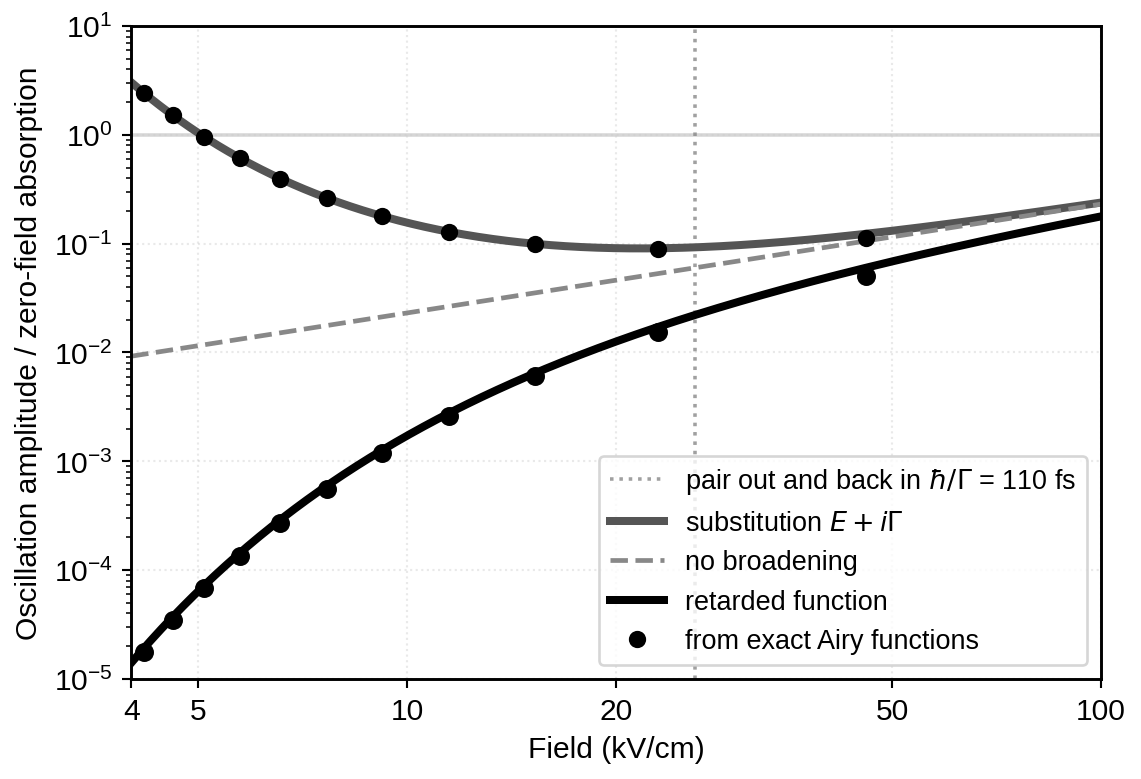

In a figure with two logarithmic axes, slopes show power laws and vertical distances show ratios. To put both to use, follow one electron-hole pair.

**The launch.** A photon with 50 meV more than the band gap creates an electron and a heavy hole at the same point in germanium-rich GeSi. The model has parabolic bands, typical material values, a constant coherence lifetime and no Coulomb attraction. Suppose the two start moving apart against the pull of the electric field. They slow down, stop and are driven back together. The returning wave interferes with the wave the light is still creating, so the absorption oscillates as the field or photon energy changes. The vertical axis gives the size of that oscillation relative to the smooth absorption without a field.

**Step 1: read the straight line.** Follow the dashed line from 5 to 50 kV/cm. The field grows tenfold, and so does the height: slope one, amplitude proportional to field $F$. For the pair, a weaker field means a longer trip, with duration $T\propto 1/F$. Meanwhile the wave spreads sideways, and the amplitude that returns to the starting point falls as $1/T$. This loss occurs even when nothing disturbs the pair.

**Step 2: turn a vertical distance into a time.** Collisions and other disturbances also make the pair lose its phase relation to the light. Its coherence decays as $e^{-T/\tau}$, with $\tau=110$ fs. The lower black curve includes this decay, so its distance below the dashed line measures the trip:

$$T=\tau\,\ln\frac{\text{dashed}}{\text{black}}.$$

At 10 kV/cm the two heights are about 0.023 and 0.0017. Their ratio is about 14, so $T\approx110\ \text{fs}\times2.6\approx290$ fs. A plot with no time axis has given you a travel time.

Now halve the field. The trip takes twice as long, so the ratio should be *squared*, to nearly 200. Check this at 5 kV/cm: the gap between the lines, measured in decades, should double.

The dotted vertical line marks the field at which the trip takes exactly one $\tau$. Read the dashed and black heights there and divide. You should recover a familiar number, $e$.

**Step 3: use the bend.** The black curve has no single slope, because it combines a power law with an exponential:

$$A\propto F\,e^{-T/\tau},\qquad \text{local slope}=1+\frac{T}{\tau}.$$

The 1 comes from spreading; the rest comes from lost coherence. At the dotted line the slope is therefore 2, and it steepens towards the left. Even without the dashed line, the steepness of the black curve would tell you how many lifetimes the pair spends travelling.

**Step 4: test the other curve against the pair's story.** The dark grey curve comes from a different recipe: take the absorption formula without broadening, replace the photon energy $E$ by $E+i\Gamma$, where $\Gamma=\hbar/\tau$, and keep the real part. At 10 kV/cm it lies about 7 times *above* the dashed line, half the factor by which the black curve lies below. That half is a clue. The unbroadened formula contains the returning wave and its time-reversed partner in equal shares. The replacement damps one and amplifies the other:

$$\tfrac12\left(e^{-T/\tau}+e^{+T/\tau}\right).$$

On long trips the growing share wins. The recipe describes a pair whose coherence improves the longer it is away.

Follow the grey curve left until it meets the horizontal line at 1, and read off the field. There the oscillation is as large as the smooth absorption itself. At still weaker fields its troughs would take the total below zero: the crystal would amplify light without any energy having been stored in it. The black curve, built from the retarded function, keeps only the wave that decays after the photon arrives.

**Step 5: let the dots judge the lines.** The lines are approximations that work best when the field is weak; the dots come from the exact Airy functions. Near 46 kV/cm the lower dot falls visibly below its curve, so use the black line there only for a rough estimate. On the left, the dots follow both curves closely, including the grey one's climb. That climb therefore belongs to the substitution itself, and a more accurate evaluation of the same recipe would not remove it.